## Reading a mean supersaturation from a broadened marker

A dilute dopant marker sits in a model semiconductor and moves by interstitials alone. Define the supersaturation $S=C_I/C_I^{\rm eq}$, so that $S=1$ at equilibrium. Let $D^*$ be the marker's diffusivity at $S=1$ and at the fixed anneal temperature. "Width" means standard deviation: $\sigma_i$ before the anneal, $\sigma_f$ after it. $S$ may vary in time but not in depth.

### The smallest model

The marker occupies planes at $z=n\lambda$. Split the anneal into two intervals of $\tau=$ 30 s, with total time $t=2\tau$. In interval $k$ an atom stays put with probability $1-p_k$, or jumps by $+\lambda$ or $-\lambda$ with probability $p_k/2$ each. Jumps need interstitials, so $p_k=S_kp^*$.

One interval adds a variance $p_k\lambda^2$. At $S=1$ this must equal $2D^*\tau$, hence

$$p^*=\frac{2D^*\tau}{\lambda^2}.$$

Start with half the atoms at $+\lambda$ and half at $-\lambda$. The initial width is then $\sigma_i=\lambda$. SIMS gives $\sigma_i=$ 3 nm; for now its depth response is assumed perfectly sharp, and the jump length $\lambda$ is assumed equal to $\sigma_i$.

The other assumed parameters are $D^*=$ 10⁻¹⁸ cm²/s, $S_1=$ 900 and $S_2=$ 300. They give $p_1=$ 0.600 and $p_2=$ 0.200.

**Stop and predict.** Which quantity grows by a simple sum over the two intervals: the width or its square?

### The final profile

Following every path through the two intervals gives these fractions:

| Plane | Fraction on each plane | Value |
|---|---|---|
| $0$ | $\frac12(p_1+p_2)-p_1p_2$ | 0.280 |
| $\pm\lambda$ | $\frac12(1-p_1-p_2)+\frac78p_1p_2$ | 0.205 |
| $\pm2\lambda$ | $\frac14(p_1+p_2)-\frac12p_1p_2$ | 0.140 |
| $\pm3\lambda$ | $\frac18p_1p_2$ | 0.0150 |

The mean depth stays at zero. In the sum of $z^2$ times fraction, the products $p_1p_2$ cancel:

$$\sigma_f^2=\lambda^2(1+p_1+p_2)=\sigma_i^2+2D^*\tau(S_1+S_2).$$

So the square adds. Here $\sigma_f=$ 4.02 nm, and

$$S_{\rm mean}=\frac{S_1+S_2}{2}=\frac{\sigma_f^2-\sigma_i^2}{2D^*t},$$

which gives 600. Putting $(\sigma_f-\sigma_i)^2$ in the numerator instead would give 87.5, which is too small.

**Stop and predict.** Swap the intervals, so that $S_2$ comes first. What changes in the final profile?

Nothing: every fraction is symmetric in $p_1$ and $p_2$. The final profile therefore cannot tell which interval came first.

### Comparison with the general statement

For a continuous profile $C(z,t)$ and any integrable $S(t)$,

$$\frac{\partial C}{\partial t}=D^*S(t)\frac{\partial^2C}{\partial z^2}.$$

Let $C$ vanish fast enough on both sides that no boundary terms remain. Two integrations by parts then conserve the dose and the mean depth, and give

$$\frac{d\sigma^2}{dt}=2D^*S(t).$$

Integrating over the anneal,

$$\boxed{S_{\rm mean}=\frac1t\int_0^tS(t')\,dt'=\frac{\sigma_f^2-\sigma_i^2}{2D^*t}}$$

This is the same formula as in the two-interval model, with the integral in place of the sum.

Three different histories of $S$ take the variance along separate paths to the same final value, so the end point fixes only $S_{\rm mean}$. The curves show $\sigma^2$ from the general statement against time $t'$ for $S_1=$ 900 first, for $S_2=$ 300 first, and for a constant supersaturation equal to their mean. All three have $\sigma_i=$ 3 nm, $D^*=$ 10⁻¹⁸ cm²/s and intervals of $\tau=$ 30 s.

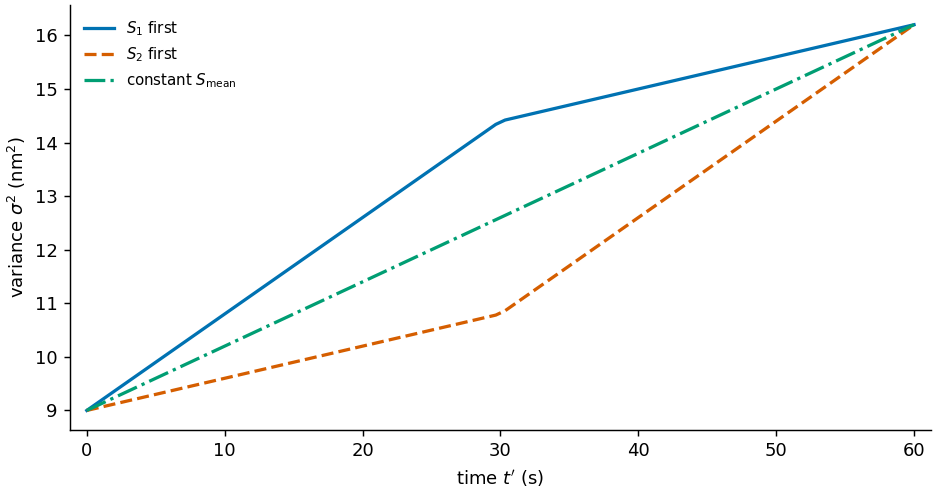

**Stop and predict.** Suppose SIMS instead convolves both profiles with the same normalised response of standard deviation $r$. Must $r$ be known?

No. Variances add under convolution, so the recorded squares are $\sigma_i^2+r^2$ and $\sigma_f^2+r^2$. Their difference, and with it $S_{\rm mean}$, is unchanged.